\section*{Residence-time cutoff of silane cluster growth}

Silylene, SiH$_2$, inserts into a silane molecule and lengthens it by one silicon atom. In a flowing reactor each molecule has a limited time in which to collect such insertions. The derivation below turns this competition between insertion and outflow into a size distribution, a flux of clusters past a chosen size, and a residence time that keeps this flux under a set limit.

\section{Premises and conventions}

The size $n$ of a molecule is its number of silicon atoms. All isomers of Si$_n$H$_{2n+2}$ are counted together, and $c_n$ is their number per unit volume. The feed member has size $m$; for silane $m=1$ and for disilane $m=2$. The premises are as follows.

\begin{enumerate}
\item The gas is perfectly stirred. Composition, temperature and pressure are uniform, and the outflow has the composition of the gas in the reactor.
\item The gas volume $V$ and the outgoing volume flow $Q$ are constant. $Q$ is measured at reactor temperature and pressure, and the residence time is $\tau=V/Q$.
\item The silylene number density $X$ is held constant by its sources and sinks.
\item Growth proceeds by the irreversible step
\begin{equation}
\mathrm{SiH_2}+\mathrm{Si}_n\mathrm{H}_{2n+2}\rightarrow \mathrm{Si}_{n+1}\mathrm{H}_{2n+4},
\label{eq:step}
\end{equation}
with the same rate constant $k$ for every $n\ge m$. This $k$ counts insertion at all sites of a molecule together.
\item Molecules larger than the feed member have no other gain or loss: they do not decompose, combine with one another or react at a wall, and none enter with the feed.
\item The feed member has a known, constant concentration $c_m$ in the reactor.
\end{enumerate}

The last premise makes a balance for the feed member unnecessary. Disilane may decompose, or be formed from silane and silylene; such steps act on the larger sizes through the values of $c_m$ and $X$, which are given.

Three abbreviations shorten the algebra:
\begin{equation}
K=kX,\qquad a=K\tau=kX\tau,\qquad \lambda=K+\frac{1}{\tau}.
\label{eq:abbr}
\end{equation}
$K$ is the insertion frequency of one molecule, $a$ is the expected number of insertions in one residence time, and $\lambda$ is the total frequency at which a molecule leaves its size class, by growth or by outflow.

\section{Balance for one size}

Take a size $n>m$. The reactor holds $Vc_n$ molecules of this size. Insertion into size $n-1$ creates them at the rate $VKc_{n-1}$. Insertion into size $n$ removes them at the rate $VKc_n$, and the outflow removes them at the rate $Qc_n$. Hence
\begin{equation}
V\frac{dc_n}{dt}=VKc_{n-1}-VKc_n-Qc_n .
\label{eq:balV}
\end{equation}
Division by the constant $V$ and use of $Q/V=1/\tau$ give
\begin{equation}
\frac{dc_n}{dt}=Kc_{n-1}-\lambda c_n,\qquad n>m .
\label{eq:bal}
\end{equation}
The equation for size $n$ contains $c_{n-1}$ but not $c_{n+1}$, because growth is irreversible. The sizes can therefore be solved one after another, starting from the known $c_m$.

\section{Steady size distribution}

In the steady state the left side of (\ref{eq:bal}) vanishes, so
\begin{equation}
c_n=\frac{K}{\lambda}\,c_{n-1}.
\label{eq:rec}
\end{equation}
The ratio of neighbouring concentrations is the same at each step. Multiplying its numerator and denominator by $\tau$ gives
\begin{equation}
r=\frac{K}{\lambda}=\frac{kX\tau}{1+kX\tau}=\frac{a}{1+a}.
\label{eq:r}
\end{equation}
Going from size $m$ to size $n$ takes $n-m$ steps, each of which contributes one factor $r$:
\begin{equation}
c_n=c_m\,r^{\,n-m},\qquad n\ge m .
\label{eq:cn}
\end{equation}
For a silane feed this reads $c_n=c_1r^{n-1}$. For a disilane feed it reads $c_n=c_2r^{n-2}$: the exponent counts the insertions above the feed member, not the silicon atoms.

For positive and finite $a$, equation (\ref{eq:r}) gives $0<r<1$, so the concentrations fall geometrically with size. Two relations that follow from (\ref{eq:r}) are used repeatedly:
\begin{equation}
1-r=\frac{1}{1+a},\qquad \frac{r}{1-r}=a .
\label{eq:rel}
\end{equation}

\section{Flux past a chosen size}

Let $J_N$ be the number of molecules per unit volume and time that grow from size $N$ to size $N+1$, with $N\ge m$. Each molecule of size $N$ makes this step with frequency $K$. Therefore
\begin{equation}
J_N=Kc_N=kX\,c_m\,r^{\,N-m}.
\label{eq:J}
\end{equation}
Since growth is irreversible, a molecule that has passed $N$ does not return, and $J_N$ is also the net flux.

The flux that enters the ladder above the feed member is $J_m=Kc_m$. The fraction of it that gets past $N$ is
\begin{equation}
\frac{J_N}{J_m}=r^{\,N-m}.
\label{eq:frac}
\end{equation}

A molecule count confirms this. Molecules enter the group of sizes $m+1$ to $N$ with flux $J_m$. They leave it by outflow or by growth past $N$. The outflow from the group, per unit volume, is a finite geometric sum:
\begin{equation}
\sum_{n=m+1}^{N}\frac{c_n}{\tau}
=\frac{c_m}{\tau}\,\frac{r}{1-r}\left(1-r^{N-m}\right)
=Kc_m\left(1-r^{N-m}\right).
\label{eq:out}
\end{equation}
The last step uses $r/(1-r)=K\tau$. Subtracting this outflow from $J_m=Kc_m$ leaves $Kc_mr^{N-m}$, in agreement with (\ref{eq:J}).

The molecules already past $N$ form a group with inflow $J_N$ and outflow as its sole loss. Their total concentration is
\begin{equation}
C_{>N}=\sum_{n=N+1}^{\infty}c_n
=c_m\frac{r^{N-m+1}}{1-r}
=a\,c_m\,r^{N-m}=J_N\tau .
\label{eq:tail}
\end{equation}
Thus the flux sets the rate at which large clusters appear, and the flux times the residence time sets how many are present.

\section{The same result from single-molecule histories}

Consider a molecule that has just reached size $m+1$. In a short time $dt$ it undergoes an insertion with probability $K\,dt$ and flows out with probability $dt/\tau$. Stirring makes the outflow probability independent of the time already spent in the reactor. The probability that neither event has occurred by time $t$ is $e^{-\lambda t}$, so the probability that an insertion comes before outflow is
\begin{equation}
\int_0^\infty K e^{-\lambda t}\,dt=\frac{K}{\lambda}=r .
\label{eq:race}
\end{equation}
The ratio $r$ is thus the probability that a molecule wins one race against the outflow. To get from size $m+1$ to size $N+1$ it must win $N-m$ such races in succession. They are independent, because both frequencies are constant, and the probability of winning them all is $r^{N-m}$. Multiplication by the arrival flux $Kc_m$ reproduces (\ref{eq:J}).

The distribution of remaining times in the reactor gives a second view. The remaining stay has the probability density $e^{-t/\tau}/\tau$. During a stay of length $t$ the number of insertions follows a Poisson distribution with mean $Kt$. The probability of exactly $j$ further insertions before outflow is therefore
\begin{equation}
P_j=\int_0^\infty \frac{e^{-t/\tau}}{\tau}\,
\frac{(Kt)^j e^{-Kt}}{j!}\,dt
=\frac{K^j}{\tau\lambda^{j+1}}=(1-r)\,r^{\,j}.
\label{eq:poisson}
\end{equation}
The integral follows from $\int_0^\infty t^je^{-\lambda t}dt=j!/\lambda^{j+1}$, and the last form from $K/\lambda=r$ and $1/(\tau\lambda)=1-r$. The geometric law is a Poisson law averaged over the exponential spread of residence times. The molecules that reach large sizes include those that stay well beyond $\tau$.

\section{Cutoff size}

Writing the geometric factor as an exponential defines a cutoff width $\nu$, counted in silicon atoms:
\begin{equation}
r^{\,n-m}=e^{-(n-m)/\nu},\qquad
\nu=\frac{1}{\ln(1/r)}=\frac{1}{\ln(1+1/a)} .
\label{eq:nu}
\end{equation}
The concentration falls by a factor $e$ for each increase of $n$ by $\nu$.

Simple bounds show how $\nu$ depends on the residence time. For $a>0$, $\ln(1+1/a)<1/a$, which gives $\nu>a$. For the other bound put $y=1/(2a+1)$, so that $0<y<1$ and
\begin{equation}
\frac{1+y}{1-y}=\frac{2a+2}{2a}=1+\frac{1}{a}.
\label{eq:y}
\end{equation}
The series $\ln[(1+y)/(1-y)]=2(y+y^3/3+y^5/5+\dots)$ has positive terms, so $\ln(1+1/a)>2y=2/(2a+1)$. Together,
\begin{equation}
kX\tau<\nu<kX\tau+\frac12 .
\label{eq:bounds}
\end{equation}
The cutoff width follows the number of insertions per residence time to within half a silicon atom.

The mean size gives a related measure. Among all molecules with $n\ge m$, the share with $j$ silicon atoms more than the feed member is $(1-r)r^j$, because $\sum_{j=0}^{\infty}r^j=1/(1-r)$. Using $\sum_{j=0}^{\infty} jr^j=r/(1-r)^2$, the mean excess is
\begin{equation}
\langle n-m\rangle=(1-r)\frac{r}{(1-r)^2}=\frac{r}{1-r}=kX\tau .
\label{eq:mean}
\end{equation}

\section{Approach to the steady state}

Suppose that at $t=0$ the reactor contains no molecules larger than $m$, and that $X$ and $c_m$ have their constant values from then on. The solution of (\ref{eq:bal}) for $j=n-m\ge1$ is
\begin{equation}
c_{m+j}(t)=c_m r^j G_j(\lambda t),\qquad
G_j(x)=1-e^{-x}\sum_{i=0}^{j-1}\frac{x^i}{i!},
\label{eq:trans}
\end{equation}
with $G_0=1$. To verify it, differentiate the sum term by term. All terms but one cancel, leaving
\begin{equation}
\frac{dG_j}{dx}=e^{-x}\frac{x^{j-1}}{(j-1)!}=G_{j-1}(x)-G_j(x).
\label{eq:dG}
\end{equation}
Multiplication by $\lambda c_mr^j$, with $\lambda r=K$, turns this into
\begin{equation}
\frac{dc_{m+j}}{dt}=Kc_{m+j-1}-\lambda c_{m+j},
\label{eq:check}
\end{equation}
which is the required balance. Also $G_j(0)=0$ for $j\ge1$, so the initial condition holds. As $t\to\infty$, $G_j\to1$, and the steady distribution (\ref{eq:cn}) is reached from this start. Since (\ref{eq:dG}) gives $G_j<G_{j-1}$ at each $x>0$, larger sizes complete a smaller fraction of their rise by any given time.

\section{Silylene supply needed to hold $X$}

Each insertion consumes one SiH$_2$. Insertions into the feed member and all larger molecules consume silylene at the rate
\begin{equation}
K\sum_{n=m}^{\infty}c_n=\frac{Kc_m}{1-r}=Kc_m(1+a).
\label{eq:use}
\end{equation}
The outflow removes a further $X/\tau$. A steady $X$ therefore requires a supply per unit volume of at least
\begin{equation}
S=kXc_m(1+kX\tau)+\frac{X}{\tau}.
\label{eq:S}
\end{equation}
Any other silylene loss, such as reaction at a wall or insertion into molecules smaller than the feed member, adds to $S$. Equation (\ref{eq:S}) ties the chosen $X$ to a source strength: a longer residence time at the same $X$ and $c_m$ raises the consumption by insertion.

\section{Choosing the residence time}

Two questions arise in setting a process: how strongly does the flux respond to $\tau$, and which $\tau$ meets a given limit? For the first, hold $k$, $X$ and $c_m$ fixed. From $\ln r=\ln a-\ln(1+a)$,
\begin{equation}
\frac{d\ln r}{d\ln\tau}=1-\frac{a}{1+a}=\frac{1}{1+a},
\qquad
\frac{d\ln J_N}{d\ln\tau}=\frac{N-m}{1+kX\tau}.
\label{eq:sens}
\end{equation}
For $a\ll1$ the flux grows as $\tau^{N-m}$, one power for each race against the outflow. As $a$ increases, the local exponent falls.

For the second question, require that at most a fraction $\phi$ of the entering flux gets past $N$, with $0<\phi<1$ and $N>m$. Equation (\ref{eq:frac}) gives $r\le q$ with $q=\phi^{1/(N-m)}$. Since $a=r/(1-r)$ increases with $r$, the condition becomes $a\le q/(1-q)$, or
\begin{equation}
\tau\le\tau_{\max}=\frac{1}{kX}\,\frac{q}{1-q},\qquad
q=\phi^{1/(N-m)} .
\label{eq:taumax}
\end{equation}
At constant volume, (\ref{eq:taumax}) is a lower limit on the volume flow, $Q\ge V/\tau_{\max}$.

\section{Numerical illustration: disilane at 10 Torr and 850 K}

The model reactor holds disilane in hydrogen at a total pressure of 10 Torr and a temperature of 850 K. The feed member is Si$_2$H$_6$, so $m=2$. The following values are assumed: a disilane mole fraction $y_2=$ 0.01 in the stirred gas, an insertion constant $k=$ 10⁻¹⁰ cm$^3$/s, a silylene density $X=$ 2 × 10¹⁰ cm$^{-3}$, and a residence time $\tau=$ 0.25 s. The results below belong to this model. The chosen size is $N=$ 10.

\textbf{Feed member.} The ideal-gas law gives the disilane density in the reactor:
\begin{equation}
c_2=y_2\frac{p}{k_{\mathrm B}T}.
\label{eq:c2}
\end{equation}
The total density is 1.14 × 10¹⁷ cm$^{-3}$, and $c_2$ is 1.14 × 10¹⁵ cm$^{-3}$.

\textbf{Growth ratio.} The insertion frequency $kX$ is 2 s$^{-1}$, and the number of insertions per residence time is $a=$ 0.500. Equation (\ref{eq:r}) gives $r=$ 0.333, and (\ref{eq:nu}) gives a cutoff width of 0.910 silicon atoms.

\textbf{Distribution.} The table lists $c_n=c_2r^{n-2}$ for the assumed residence time and for twice that time, with $X$ and $c_2$ unchanged.

\begin{center}
\begin{tabular}{ccc}
\hline
$n$ & $c_n$ at $\tau$ (cm$^{-3}$) & $c_n$ at $2\tau$ (cm$^{-3}$)\\
\hline
2 & 1.14 × 10¹⁵ & 1.14 × 10¹⁵\\
4 & 1.26 × 10¹⁴ & 2.84 × 10¹⁴\\
6 & 1.40 × 10¹³ & 7.10 × 10¹³\\
8 & 1.56 × 10¹² & 1.78 × 10¹³\\
10 & 1.73 × 10¹¹ & 4.44 × 10¹²\\
\hline
\end{tabular}
\end{center}

\textbf{Start-up and supply.} After a start without larger molecules, the concentration at size 10 reaches half its steady value at 1.28 s, from $G_8(\lambda t)=1/2$. Holding $X$ requires a silylene supply of at least 3.41 × 10¹⁵ cm$^{-3}$ s$^{-1}$ by (\ref{eq:S}).

\textbf{Residence-time limit.} If at most a fraction $\phi=$ 10⁻⁶ of the entering flux may pass size 10, equation (\ref{eq:taumax}) requires a residence time of at most 0.108 s at the same $X$.

The fraction of the entering flux that gets past size $N$ climbs steeply at short residence times and flattens at long ones, and the climb is steeper for larger $N$. The curves show $J_N/J_2=r^{N-2}$ against $\tau$ for three chosen sizes, with $kX$ held at 2 s$^{-1}$. The curve for $N=$ 10 meets the limit $\phi$ at $\tau_{\max}$.

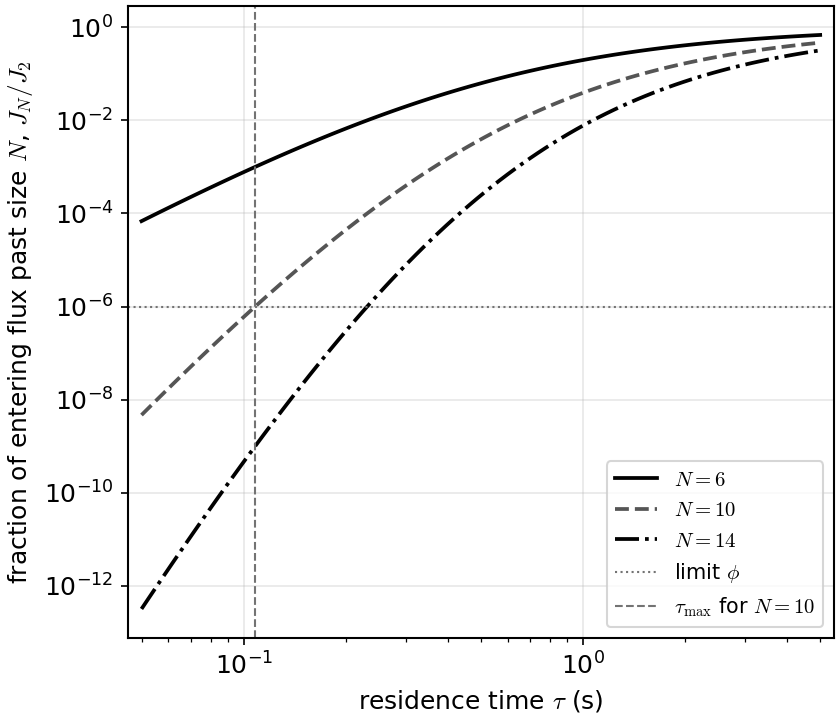

\textbf{Flux.} The flux entering the ladder is $J_2=kXc_2=$ 2.27 × 10¹⁵ cm$^{-3}$ s$^{-1}$. A fraction $r^8=$ 1.52 × 10⁻⁴ of it passes size 10, so
\begin{equation}
J_{10}=kX\,c_2\,r^8
\label{eq:final}
\end{equation}
equals 3.46 × 10¹¹ cm$^{-3}$ s$^{-1}$. The standing concentration of clusters past this size is $J_{10}\tau=$ 8.66 × 10¹⁰ cm$^{-3}$. Doubling the residence time at fixed $X$ and $c_2$ multiplies the flux $J_{10}$ by 25.6.